# Bulk photovoltaic voltage of a BiFeO3-type film: no cap at the band gap

## Setting and conventions

- Model of a single-domain BiFeO3 film. The point group 3m and all material parameters below are assumed; the results belong to this model.
- Axes: $x$ is the film normal and is perpendicular to a mirror plane; $z$ is the polar axis and lies in the film. Two like stripe electrodes, long along $y$, are separated by a gap $L$ along $z$.
- Light travels along $x$ with unit polarisation vector $\mathbf e$. $I$ is the intensity inside the film, averaged over its thickness; $\mathbf e$ is taken as constant through the thickness.
- The absorption coefficient $\alpha$ and the conductivity are scalars. Carrier densities do not vary along $z$. The contacts are ohmic, drop no voltage and add no photovoltage.
- $e>0$ is the elementary charge. $V_{oc}$ is the potential at $z=L$ minus that at $z=0$.

| Quantity | Value | Status |
|---|---|---|
| gap $L$ | 100 µm | given |
| intensity $I$ | 0.1 W/cm² | given |
| Glass coefficient $G_{33}$ | 3 × 10⁻⁹ cm/V | assumed |
| Glass coefficient $G_{31}$ | -1.2 × 10⁻⁹ cm/V | assumed |
| photon energy $h\nu$ | 3.1 eV | assumed |
| band gap $E_g$ | 2.7 eV | assumed |
| absorption coefficient $\alpha$ | 3 × 10⁴ cm⁻¹ | assumed |
| quantum yield $\varphi$ | 1 | assumed |
| mobility–lifetime product $\mu\tau$, electrons plus holes | 10⁻¹¹ cm²/V | assumed |
| dark conductivity $\sigma_d$ | 10⁻⁹ S/cm | assumed |

**Question.** What are $V_{oc}$ and the peak efficiency, per absorbed power, as linear polarisation is rotated?

## Short-circuit current

The bulk photovoltaic current density is

$$j_i=\beta_{ijk}\,\mathrm{Re}(e_je_k^*)\,I+\gamma_{il}\,[\,i(\mathbf e\times\mathbf e^*)]_l\,I .$$

- $\beta_{ijk}$ is symmetric in $j,k$ and has the symmetry of the piezoelectric tensor. $\gamma_{il}$ is an axial tensor of rank two.
- For $\mathbf e=(0,\sin\theta,e^{i\delta}\cos\theta)$, the vector $i(\mathbf e\times\mathbf e^*)$ has $x$ component $\sin2\theta\sin\delta$ and no other component. Linear polarisation has $\delta=0$, so the $\gamma$ term vanishes.
- In 3m, $j_z/I=\beta_{31}(e_x^2+e_y^2)+\beta_{33}e_z^2$ for real $\mathbf e$.

With the Glass law $\beta=\alpha G$ for each component,

$$j_{sc}(\theta)=G(\theta)\,\alpha I,\qquad G(\theta)=G_{33}\cos^2\theta+G_{31}\sin^2\theta .$$

Here $\theta$ is the angle between $\mathbf e$ and the polar axis. At $\theta=0$, $j_{sc}=$ 9.00 × 10⁻⁶ A/cm².

## Wrong attempt: this answer is false

1. Light generates carriers at the rate $\varphi\alpha I/h\nu$ per volume, so the photoconductivity is $\sigma_{ph}=e\varphi\mu\tau\alpha I/h\nu$.
2. The current drives the film towards the field $G\alpha I/(\sigma_d+\sigma_{ph})$.
3. "As in a junction, the voltage is the splitting of the quasi-Fermi levels, which stays below the gap. Hence
$$|V_{oc}|=\min\!\left(\frac{|G|\,\alpha I L}{\sigma_d+\sigma_{ph}},\;\frac{E_g}{e}\right)."$$
4. "At $\theta=0$ the second entry is the smaller, so $V_{oc}=$ 2.70 V."
5. "A straight current–voltage line gives a peak efficiency $G_{33}E_g/(4eL)=$ 2.02 × 10⁻⁷."

**Wrong answer:** 2.70 V and 2.02 × 10⁻⁷.

## Symptom

Insert the claimed voltage into the total current at $\theta=0$:

$$\frac{j}{j_{sc}}=1-\frac{(\sigma_d+\sigma_{ph})E_g}{eL\,j_{sc}} .$$

The result is 0.680, not zero. The claimed open circuit still carries current.

A second check is to divide the gap into four equal segments in series.

- Each segment gives 2.11 V, below $E_g/e$, so the cap leaves it alone.
- The four add up to 8.43 V, above $E_g/e$.
- The cap therefore gives two different answers for one film.

## Faulty line

Line 3. It equates the terminal voltage with the local splitting of the quasi-Fermi levels.

- In a junction with flat majority quasi-Fermi levels, these two quantities are equal.
- Here the source of current fills the whole gap, and the open-circuit field tilts the bands all the way from one electrode to the other.

For non-degenerate carriers of uniform densities $n$ and $p$,

$$E_{Fn}=E_c(z)-k_BT\ln\frac{N_c}{n},\qquad E_{Fp}=E_v(z)+k_BT\ln\frac{N_v}{p}.$$

Both levels run parallel to the band edges. Their splitting,

$$E_{Fn}-E_{Fp}=E_g-k_BT\ln\frac{N_cN_v}{np},$$

is independent of $z$ and below $E_g$ for $np<N_cN_v$. The terminal voltage is set by the tilt between the ends, which grows with $L$. A bound on the splitting puts no bound on the tilt.

## Mended derivation

**Field.** Open circuit means $G\alpha I+(\sigma_d+\sigma_{ph})E_z=0$. With $E_{oc}=-E_z$,

$$E_{oc}=\frac{G\alpha I}{\sigma_d+\sigma_{ph}}=E_{sat}\,\frac{I}{I+I_d},$$

$$E_{sat}=\frac{G\,h\nu}{e\varphi\mu\tau},\qquad I_d=\frac{\sigma_d\,h\nu}{e\varphi\mu\tau\alpha}.$$

For $I\to\infty$ the field tends to $E_{sat}$, which contains neither $I$ nor $\alpha$. At $I=I_d$ it has half that value.

At $\theta=0$:

- $E_{sat}=$ 930 V/cm
- $I_d=$ 0.0103 W/cm²
- $E_{oc}=$ 843 V/cm

**Voltage.** The field is uniform, so

$$V_{oc}(\theta)=E_{oc}(\theta)\,L .$$

At $\theta=0$ this is **8.43 V**. It exceeds $E_g/e$ once $L$ exceeds $E_g/(eE_{oc})=$ 32.0 µm.

**Efficiency.** The delivered power density at an opposing field $E$ is $[j_{sc}-(\sigma_d+\sigma_{ph})E]E$. Its maximum lies at $E=E_{oc}/2$ and equals $j_{sc}E_{oc}/4$. Division by the absorbed power density $\alpha I$ gives

$$\eta=\frac{G E_{oc}}{4}\;\longrightarrow\;\frac{G E_{sat}}{4}\quad(I\to\infty).$$

At $\theta=0$, $\eta=$ **6.32 × 10⁻⁷**, with the limit 6.97 × 10⁻⁷. The gap length cancels.

**Energy balance.** At short circuit, each absorbed photon sends $Gh\nu/(eL)=$ 9.30 × 10⁻⁷ elementary charges through the external circuit. This yield falls as $1/L$ while $V_{oc}$ rises as $L$. The energy delivered per photon at peak power is $\eta h\nu$, so a voltage above the gap creates no energy.

## Size of the error

| $\theta$ | mended $V_{oc}$ (V) | capped, wrong (V) |
|---|---|---|
| $0$ | 8.43 | 2.70 |
| $\pi/6$ | 5.48 | 2.70 |
| $\pi/4$ | 2.53 | 2.53 |
| $\pi/3$ | −0.421 | −0.421 |
| $\pi/2$ | −3.37 | −2.70 |

- At $\theta=0$ the true voltage is 3.12 times the capped one. The cap removes 68.0 % of it, and the same fraction of the peak efficiency.
- While the cap acts, the factor $eE_{oc}L/E_g$ grows in proportion to $L$.
- The assumed $G_{33}$ and $G_{31}$ have opposite signs, so $V_{oc}$ passes through zero at $\tan^2\theta_0=-G_{33}/G_{31}$, that is $\theta_0=$ 57.7°. The cap leaves this zero in place and flattens the extrema at $0$ and $\pi/2$.
- In the mended result $V_{oc}/j_{sc}=L/(\sigma_d+\sigma_{ph})$ is the same at every angle with $j_{sc}\neq0$. The capped curve breaks this proportionality.

The plot below shows the mended and the capped $V_{oc}$ against the polarisation angle $\theta$, for a gap of 100 µm and an intensity of 0.1 W/cm². The curves coincide around the zeros and separate where the mended voltage exceeds $E_g/e$ in magnitude. There the capped curve stays flat at plus or minus 2.70 V, while the mended one continues to its extrema.

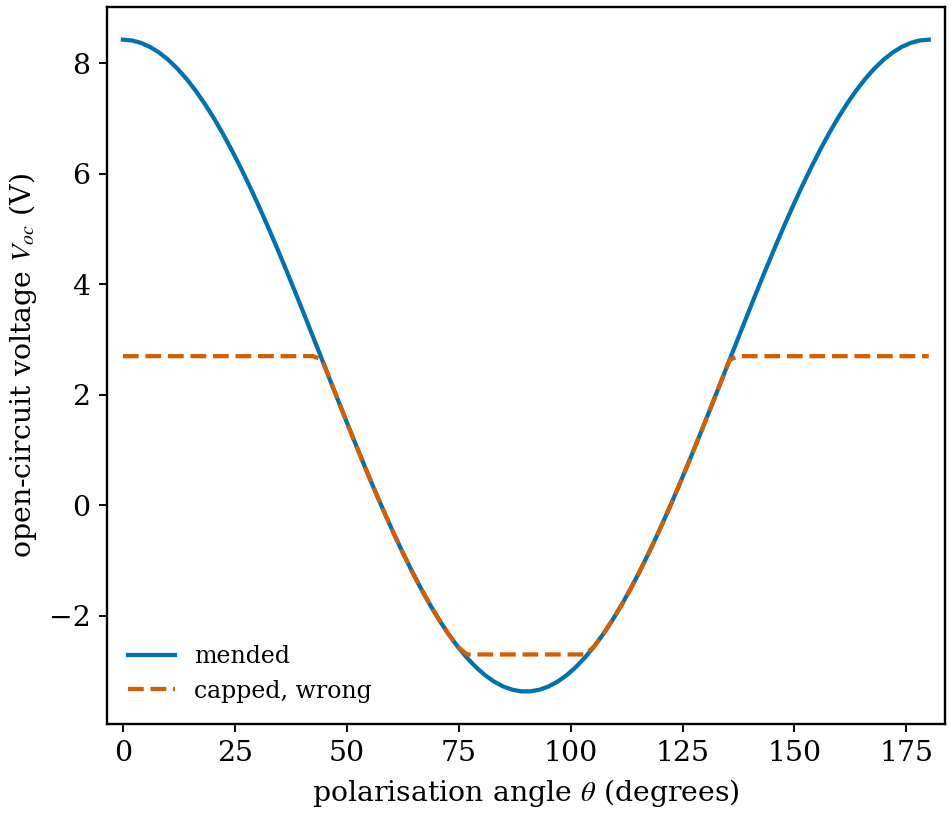

